# Appendix: Strain splitting of the direct gap in a (001) film

In a biaxially strained (001) zinc-blende film, the heavy-hole and light-hole levels give two separate absorption edges at the zone centre. The problems below derive both edges from the strain and end with a compressed InGaAsP film on InP.

**Conventions and premises.** The film is homogeneous, cubic when unstrained, and thick enough to be treated as bulk. Its normal is $z$ and the cube axes are $x,y,z$. Strain is positive in tension, and elasticity is linear. The in-plane strain is $e_{xx}=e_{yy}=e$ with $e_{xy}=0$, and the stiffness ratio is $r=C_{12}/C_{11}$. Electron energies count upward. The conduction edge shifts by $a_c\,\mathrm{Tr}\,e_{ij}$ and the valence states shift together by $a_v\,\mathrm{Tr}\,e_{ij}$, so the gap deformation potential is $a=a_c-a_v$. The shear deformation potential $b$ is defined by the Hamiltonian in Problem 2. The spin-orbit splitting $\Delta>0$ is taken as independent of strain.

## Problem 1. The strain along the normal

The film surface is free of stress. Find $e_{zz}$ and the trace of the strain.

**Solution.** The free surface requires $\sigma_{xz}=\sigma_{yz}=0$, which for nonzero $C_{44}$ gives $e_{xz}=e_{yz}=0$. It also requires

$$\sigma_{zz}=C_{11}e_{zz}+C_{12}(e_{xx}+e_{yy})=C_{11}e_{zz}+2C_{12}e=0 .$$

Hence

$$e_{zz}=-2re,\qquad \mathrm{Tr}\,e_{ij}=2(1-r)e,\qquad e-e_{zz}=(1+2r)e .$$

The trace sets the common shift of the gap, $2a(1-r)e$. The difference $e-e_{zz}$ measures the departure from cubic symmetry and sets the splitting.

## Problem 2. Shear strain acting on the valence orbitals

The valence edge is built from three p-like orbitals with dimensionless angular momentum $L=1$. With shear strains absent, the traceless part of the strain acts through

$$H_b=-3b\sum_{i=x,y,z}e_{ii}\left(L_i^2-\tfrac{2}{3}\right).$$

Reduce this operator for the film and give its orbital energies.

**Solution.** Since $L_x^2+L_y^2+L_z^2=2$, the two in-plane terms add up to

$$e\left(L_x^2+L_y^2-\tfrac43\right)=-e\left(L_z^2-\tfrac23\right).$$

The sum in $H_b$ is therefore $(e_{zz}-e)(L_z^2-\tfrac23)$. With Problem 1,

$$H_b=3S\left(L_z^2-\tfrac23\right),\qquad S=b(1+2r)e .$$

The orbitals with $m_L=\pm1$ have energy $S$, and the orbital with $m_L=0$ has energy $-2S$.

## Problem 3. Heavy-hole, light-hole and split-off states

Add the spin-orbit term $H_{so}=\tfrac{2}{3}\Delta(\mathbf L\cdot\mathbf s-\tfrac12)$, where $\mathbf s$ is the dimensionless spin. Find the matrix of $H_b+H_{so}$ for states of positive $m_J$.

**Solution.** The product $\mathbf L\cdot\mathbf s$ equals $\tfrac12$ for $J=\tfrac32$ and $-1$ for $J=\tfrac12$. The unstrained levels thus lie at $0$ and $-\Delta$. Write $|m_L,\uparrow\rangle$ and $|m_L,\downarrow\rangle$ for the product states. The heavy-hole, light-hole and split-off states are

$$|hh\rangle=|1,\uparrow\rangle,$$

$$|lh\rangle=\sqrt{\tfrac23}\,|0,\uparrow\rangle+\sqrt{\tfrac13}\,|1,\downarrow\rangle,$$

$$|so\rangle=\sqrt{\tfrac13}\,|0,\uparrow\rangle-\sqrt{\tfrac23}\,|1,\downarrow\rangle .$$

The orbital energies of Problem 2 give

$$\langle hh|H_b|hh\rangle=S,$$

$$\langle lh|H_b|lh\rangle=\tfrac23(-2S)+\tfrac13S=-S,$$

$$\langle so|H_b|so\rangle=\tfrac13(-2S)+\tfrac23S=0,$$

$$\langle lh|H_b|so\rangle=\tfrac{\sqrt2}{3}(-2S)-\tfrac{\sqrt2}{3}S=-\sqrt2\,S .$$

Both terms of the Hamiltonian conserve $m_J$, so $|hh\rangle$, with $m_J=\tfrac32$, stays uncoupled at energy $S$. The other two states, with $m_J=\tfrac12$, form the block

$$\begin{pmatrix}-S&-\sqrt2\,S\\-\sqrt2\,S&-\Delta\end{pmatrix}.$$

Time reversal gives the same energies for negative $m_J$.

## Problem 4. The two gaps to first order in strain

Find the heavy-hole gap $E_{hh}$ and the light-hole gap $E_{lh}$ for $|S|\ll\Delta$. Give the leading correction from the spin-orbit mixing.

**Solution.** The upper eigenvalue of the block, which goes over into the light-hole level at zero strain, is

$$\lambda=\tfrac12\left(-S-\Delta+R\right),\qquad R=\sqrt{\Delta^2-2\Delta S+9S^2}.$$

Its expansion is

$$\lambda=-S+\frac{2S^2}{\Delta}+O(S^3).$$

Let $E_0$ be the unstrained gap. A valence level that rises lowers its gap by the same amount, so

$$E_{hh}=E_0+2a(1-r)e-S,\qquad E_{lh}=E_0+2a(1-r)e-\lambda .$$

To first order $\lambda=-S$, and the two gaps obey

$$\boxed{\tfrac12(E_{hh}+E_{lh})-E_0=2a\left(1-\frac{C_{12}}{C_{11}}\right)e}$$

$$\boxed{E_{lh}-E_{hh}=2b\left(1+2\frac{C_{12}}{C_{11}}\right)e}$$

For $b<0$ and compression, $e<0$, the difference is positive and the heavy-hole edge comes first in photon energy. Under tension the order is reversed. The second-order term lowers the light-hole gap by $2S^2/\Delta$. It therefore reduces the mean gap by $S^2/\Delta$ and the difference by $2S^2/\Delta$.

## Problem 5. Strain from the measured difference

Let $S>0$, and let $D=E_{lh}-E_{hh}$ be read from a spectrum in which both band edges are resolved. Invert the relation between $D$ and $S$ with the mixing kept in full.

**Solution.** Problem 4 gives $D=S-\lambda=\tfrac12(3S+\Delta-R)$, or $R=3S+\Delta-2D$. Squaring and cancelling $\Delta^2+9S^2$ on both sides leaves

$$8S\Delta-12SD=4D\Delta-4D^2 .$$

Therefore

$$S=\frac{D(\Delta-D)}{2\Delta-3D},\qquad e=\frac{S}{b(1+2r)} .$$

The denominator is positive. Indeed $R^2-(3S-\Delta/3)^2=8\Delta^2/9>0$, so $R>3S-\Delta/3$ and hence $D<2\Delta/3$.

The first-order law would instead take $S=D/2$. Because $R^2-(\Delta-S)^2=8S^2>0$, one has $R>\Delta-S$ and so $D<2S$. The first-order law thus returns too small a strain magnitude. Its ratio to the true strain is $D/(2S)=1-S/\Delta+O(S^2)$.

## Problem 6. Compressed InGaAsP on InP

A model InGaAsP film at 300 K grows coherently on (001) InP. Its relaxed lattice constant exceeds that of the substrate by the fraction $f=$ 0.5 %. The assumed film parameters are:

- unstrained gap $E_0=$ 0.95 eV
- gap deformation potential $a=$ −7 eV
- shear deformation potential $b=$ −1.8 eV
- stiffness ratio $r=$ 0.5
- spin-orbit splitting $\Delta=$ 0.25 eV

Find both edges, compare them with the substrate gap, and find the strain that the first-order law would return from their difference.

**Solution.** Coherent growth gives the film the in-plane lattice constant of the substrate. Relative to the relaxed film the strain is

$$e=\frac{1}{1+f}-1=-\frac{f}{1+f},$$

which is −0.498 %. The mean gap shifts to first order by $2a(1-r)e=$ 34.8 meV, and the splitting parameter is $S=b(1+2r)e=$ 17.9 meV. The ratio $S/\Delta$ is 0.072.

The edges follow from Problem 4, once with $\lambda=-S$ and once with the full square root:

| Quantity | First order | With mixing |
|---|---|---|
| $E_{hh}$ (eV) | 0.9669 | 0.9669 |
| $E_{lh}$ (eV) | 1.0027 | 1.0000 |
| Mean gap (eV) | 0.9848 | 0.9835 |
| $E_{lh}-E_{hh}$ (meV) | 35.8 | 33.1 |

The heavy-hole edge lies below the light-hole edge, and both lie above the unstrained gap. Both also lie below the fundamental gap of InP, 1.35 eV at 300 K (compiled value, Wing 2021), so at either edge the photon energy is smaller than the substrate gap.

The plot below shows both edges against the lattice mismatch $f$, with the other film parameters held at the values listed above; negative $f$ puts the film under tension. The edges cross at $f=0$, where the light-hole edge passes from the lower to the higher photon energy. The mixing lowers the light-hole edge on both sides of the crossing, and its departure from the first-order law grows with the size of the mismatch.

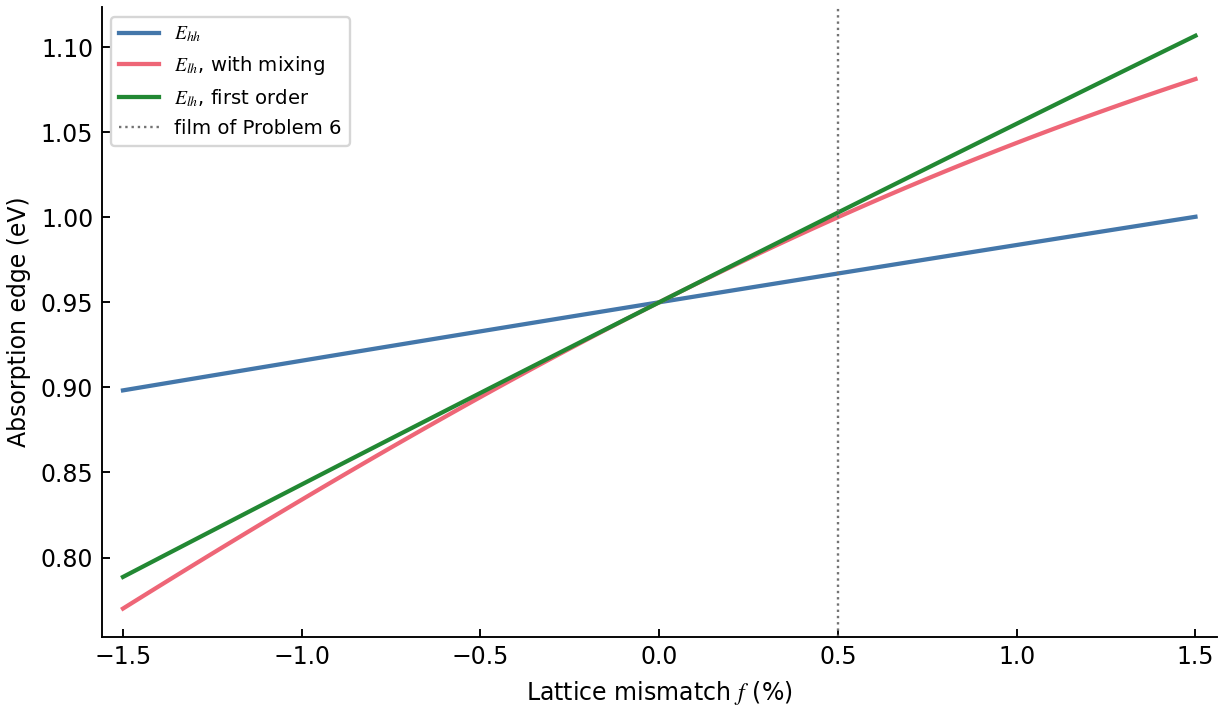

If the difference in the last column is read from a spectrum, the first-order law returns a strain of −0.460 %. The inversion of Problem 5 returns −0.498 %, the strain set by the lattice mismatch. These edges and strains are results of the model film with its assumed parameters.